# Bounded stop-film loss under an accumulating deposit

In a cyclic CH$_3$F etch of Si$_3$N$_4$ with an SiO$_2$ stop film, let each cycle leave a little more protective deposit on the oxide than it removes. The oxide loss per cycle then falls geometrically. Its sum stays below a finite bound however many cycles are run, while the nitride removal grows in proportion to the cycle count. The cumulative selectivity therefore approaches a straight line in the number of cycles. The derivation below gives the loss, the bound, the slope of the line and the number of cycles needed to come within a chosen relative distance of it.

## Premises and conventions

Two open areas, one of Si$_3$N$_4$ (the target) and one of SiO$_2$ (the stop), are exposed to the same $N$ identical cycles. Each cycle has duration $\tau$ and consists of a CH$_3$F plasma step and an ion-driven removal step. Cycles are numbered $n=1,2,\dots,N$, and $t$ with $0\le t\le\tau$ is the time within a cycle.

1. **Deposit on the stop.** The oxide starts bare. Within every cycle the deposit thickness follows the same schedule $u(t)\ge 0$, added to what earlier cycles left behind. The schedule begins at $u(0)=0$ and ends at $u(\tau)=g$, with a net gain $g>0$. It may rise and fall in between.
2. **Attenuation.** Under a deposit of thickness $h$ the oxide is lost at the rate $r(t)\,e^{-h/L}$. Here $r(t)\ge 0$ is the rate for bare oxide at the same moment of the cycle, and $L>0$ is the attenuation length. Both $r(t)$ and $L$ are the same in every cycle, and $r(t)$ has a positive integral over the cycle.
3. **Target.** The nitride keeps no deposit from cycle to cycle and loses the same thickness $a>0$ in every cycle.
4. **Stop thickness.** The oxide is thick enough not to be used up during the $N$ cycles.

The *loss* is the thickness of oxide removed; the deposit is not counted in it. The *cumulative selectivity* $S_N$ is the total nitride removed divided by the total oxide lost over the same $N$ cycles.

## Step 1: the loss in one cycle

Before cycle $n$ there have been $n-1$ complete cycles, each with net gain $g$. By premise 1 the thickness during cycle $n$ is

$$h_n(t)=(n-1)g+u(t).$$

Premise 2 then gives the oxide loss in cycle $n$:

$$e_n=\int_0^\tau r(t)\,e^{-[(n-1)g+u(t)]/L}\,dt .$$

The term $(n-1)g$ does not depend on $t$, so its exponential comes out of the integral:

$$e_n=e^{-(n-1)g/L}\int_0^\tau r(t)\,e^{-u(t)/L}\,dt .$$

The remaining integral is the loss in the first cycle, as setting $n=1$ shows. Call it $e_0$, the initial loss, and define

$$q=e^{-g/L},\qquad 0<q<1 .$$

The loss in cycle $n$ is therefore

$$e_n=e_0\,q^{\,n-1}.$$

The shape of the schedule $u(t)$ between its end points enters $e_0$ but not the ratio $q$ between successive losses. That ratio depends on the net gain per cycle and the attenuation length alone. The protection that the first cycle gives itself is already contained in $e_0$, so no further factor $q$ is applied to it.

## Step 2: the sum over cycles

The total oxide loss after $N$ cycles is

$$E_N=\sum_{n=1}^{N}e_n=e_0\left(1+q+q^2+\dots+q^{N-1}\right).$$

Multiplication by $q$ shifts every term by one place:

$$qE_N=e_0\left(q+q^2+\dots+q^{N}\right).$$

Subtracting the second line from the first cancels all terms but the first and the last:

$$(1-q)E_N=e_0\left(1-q^N\right).$$

Since $q<1$, division by $1-q$ is allowed:

$$\boxed{E_N=e_0\,\frac{1-q^N}{1-q}}$$

## Step 3: the bound

For every finite $N$, $0<q^N<1$. Hence

$$E_N<E_\infty,\qquad E_\infty=\frac{e_0}{1-q}.$$

Because $q^N\to0$ as $N\to\infty$, $E_N$ tends to $E_\infty$, and no smaller number bounds the loss for all $N$. The part of the bound still unspent after $N$ cycles is

$$E_\infty-E_N=E_\infty q^N=E_\infty e^{-Ng/L}.$$

It shrinks by a factor $e$ for every $L/g$ cycles.

The size of the bound can be read from $L/g$. Write $x=g/L>0$. The inequality $e^{-x}>1-x$ gives $1-q<x$, so $1/(1-q)>1/x$. The inequality $e^x>1+x$ gives

$$\frac{1}{1-q}=1+\frac{1}{e^x-1}<1+\frac1x .$$

Together these enclose the bound:

$$e_0\,\frac{L}{g}<E_\infty<e_0\left(\frac{L}{g}+1\right).$$

The total loss thus never exceeds the loss of $L/g+1$ cycles run at the initial rate.

If instead $g\to0$ with $e_0$ held fixed, every term in the sum tends to $e_0$ and $E_N\to Ne_0$. The loss then grows without bound as $N$ increases.

## Step 4: the cumulative selectivity

By premise 3 the nitride removed in $N$ cycles is $Na$. Dividing by $E_N$ gives

$$S_N=\frac{Na}{E_N}=\frac{a}{e_0}\,\frac{N(1-q)}{1-q^N}.$$

At $N=1$ this is $S_1=a/e_0$, the initial selectivity. It rises with every further cycle. To see this, write $S_N=a/(E_N/N)$, where $E_N/N$ is the mean loss per cycle. The next loss $e_{N+1}$ is smaller than each loss already in the mean, so including it lowers the mean and raises the selectivity.

Now define the slope

$$\kappa=\frac{a}{E_\infty}=\frac{a}{e_0}(1-q).$$

Then

$$S_N=\frac{\kappa N}{1-q^N}.$$

The difference from the straight line $\kappa N$ is

$$S_N-\kappa N=\kappa N\,\frac{q^N}{1-q^N}=\frac{\kappa N}{e^{Nx}-1}.$$

This is positive, so the selectivity lies above the line. The power series of the exponential has positive terms for $Nx>0$, which gives $e^{Nx}-1>(Nx)^2/2$. Therefore

$$0<S_N-\kappa N<\frac{2\kappa}{Nx^2}.$$

The right-hand side tends to zero as $N\to\infty$. The selectivity thus approaches the line $\kappa N$ itself, with slope $\kappa$ and no constant offset:

$$\boxed{S_N-\frac{a(1-q)}{e_0}\,N\;\longrightarrow\;0\qquad(N\to\infty)}$$

### Cycles needed to come within $\varepsilon$ of the line

The relative excess over the line is

$$\frac{S_N}{\kappa N}-1=\frac{q^N}{1-q^N}=\frac{1}{e^{Nx}-1}.$$

Requiring this to be at most a chosen $\varepsilon>0$ means $e^{Nx}\ge1+1/\varepsilon$, or

$$N\ge N_\varepsilon=\frac{L}{g}\ln\!\left(1+\frac1\varepsilon\right).$$

### Cumulative and single-cycle selectivity

The selectivity within cycle $n$ alone is

$$s_n=\frac{a}{e_n}=\frac{a}{e_0}\,q^{-(n-1)} .$$

It grows exponentially with $n$, whereas $S_N$ approaches a line. The difference arises because the early losses remain in $E_N$ after the later ones have become small. The oxide lost over the whole etch is $Na/S_N$; using the selectivity of the last cycle for all $N>1$ cycles would underestimate the loss.

## Step 5: from the bound to a process condition

Let $D$ be the permitted oxide loss, with $D>e_0$. The loss stays below $D$ for every number of cycles if $E_\infty\le D$. This condition is equivalent to $1-q\ge e_0/D$, hence to $e^{-g/L}\le1-e_0/D$. Taking logarithms and multiplying by $-L$, which reverses the inequality, gives

$$g\ge g_{\min}=-L\ln\!\left(1-\frac{e_0}{D}\right).$$

This form compares gains at fixed $e_0$. If a recipe change alters $e_0$ as well, the condition $e_0\le D(1-q)$ must be evaluated with the new values of both $e_0$ and $q$.

If $e_0<D<E_\infty$, the budget limits the number of cycles. The requirement $E_N\le D$ reads $1-q^N\le D/E_\infty$, or $e^{-Ng/L}\ge1-D/E_\infty$. Hence

$$N\le\frac{L}{g}\ln\!\left(\frac{1}{1-D/E_\infty}\right),$$

and the permitted count is the largest whole number satisfying this inequality.

## What continued accumulation contributes

The finite bound needs a deposit that keeps growing. Suppose instead that the deposit never exceeds a thickness $H$. The attenuation factor is then at least $e^{-H/L}$ at all times, and each cycle removes at least

$$b\,e^{-H/L},\qquad b=\int_0^\tau r(t)\,dt>0 .$$

After $N$ cycles the loss is at least $Nb\,e^{-H/L}$, which has no finite bound. The selectivity obeys

$$S_N\le\frac{a}{b}\,e^{H/L},$$

so it cannot grow linearly without limit. A deposit of limited thickness can reduce the loss per cycle, but it cannot make the total loss bounded.

The growing deposit also takes up space. After $N$ cycles its thickness is $Ng$, which increases linearly even as the oxide loss levels off. In an opening whose two facing walls both carry this deposit, the width is reduced by $2Ng$. The cycle count must therefore satisfy $2Ng<w$ if an opening of initial width $w$ is to stay open, with the oxide recession left out of the width as a conservative choice.

## Numerical illustration: SiO$_2$ stop in cyclic CH$_3$F etching of Si$_3$N$_4$

Consider a model process of 40 cycles with these assumed parameters:

- initial oxide loss $e_0=$ 0.2 nm per cycle
- net deposit gain on the oxide $g=$ 0.1 nm per cycle
- attenuation length $L=$ 0.8 nm
- nitride removal $a=$ 1.0 nm per cycle

The permitted oxide loss is set at $D=$ 2.0 nm. The results describe this model process.

**Ratio and bound.** The loss ratio between successive cycles is $q=e^{-g/L}=$ 0.8825. The bound is $E_\infty=e_0/(1-q)=$ 1.70 nm, which lies within the budget. The smallest gain that meets the budget for every cycle count, at the same $e_0$, is $g_{\min}=$ 0.0843 nm per cycle.

**Loss and selectivity.** The boxed loss formula and $S_N=Na/E_N$ give the following values.

| Cycles $N$ | Oxide loss $E_N$ (nm) | Deposit $Ng$ (nm) | Selectivity $S_N$ | Line $\kappa N$ |
|---:|---:|---:|---:|---:|
| 1 | 0.200 | 0.100 | 5.00 | 0.588 |
| 5 | 0.791 | 0.500 | 6.32 | 2.94 |
| 10 | 1.21 | 1.00 | 8.23 | 5.88 |
| 20 | 1.56 | 2.00 | 12.8 | 11.8 |
| 40 | 1.69 | 4.00 | 23.7 | 23.5 |

After 40 cycles the process has removed 40 nm of nitride and 1.69 nm of oxide. With the same initial loss in every cycle and no accumulating protection, the oxide loss would be 8 nm, and the budget would be used up after 10 cycles.

**Approach to the line.** The slope is $\kappa=$ 0.588 per cycle. The selectivity comes within 1 % of the line from cycle 37 onward. In the last cycle alone the selectivity is 655, far from the cumulative value 23.7 that determines the total oxide loss.

The cumulative selectivity $S_N$ is plotted against the number of cycles $N$, drawn as a continuous curve, with $e_0=$ 0.2 nm, $g=$ 0.1 nm and $a=$ 1.0 nm per cycle and $L=$ 0.8 nm held fixed. It starts at the initial selectivity $a/e_0=$ 5 and approaches the line $\kappa N$ from above, until the two can hardly be told apart at the right edge.

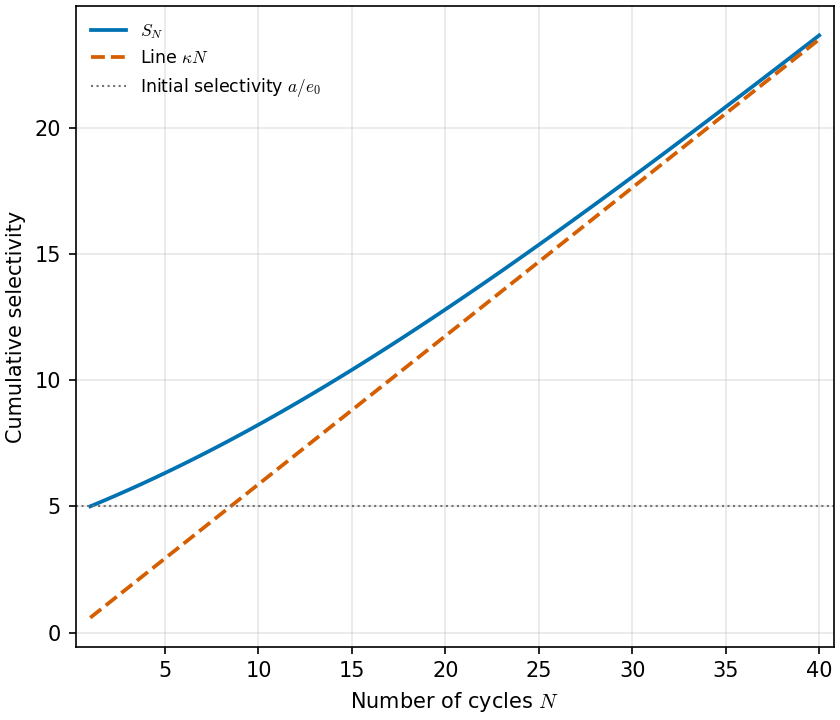

**A tighter budget.** If the permitted loss is reduced to 1.2 nm, it falls below the bound $E_\infty$. The cycle limit from Step 5 then allows 9 cycles.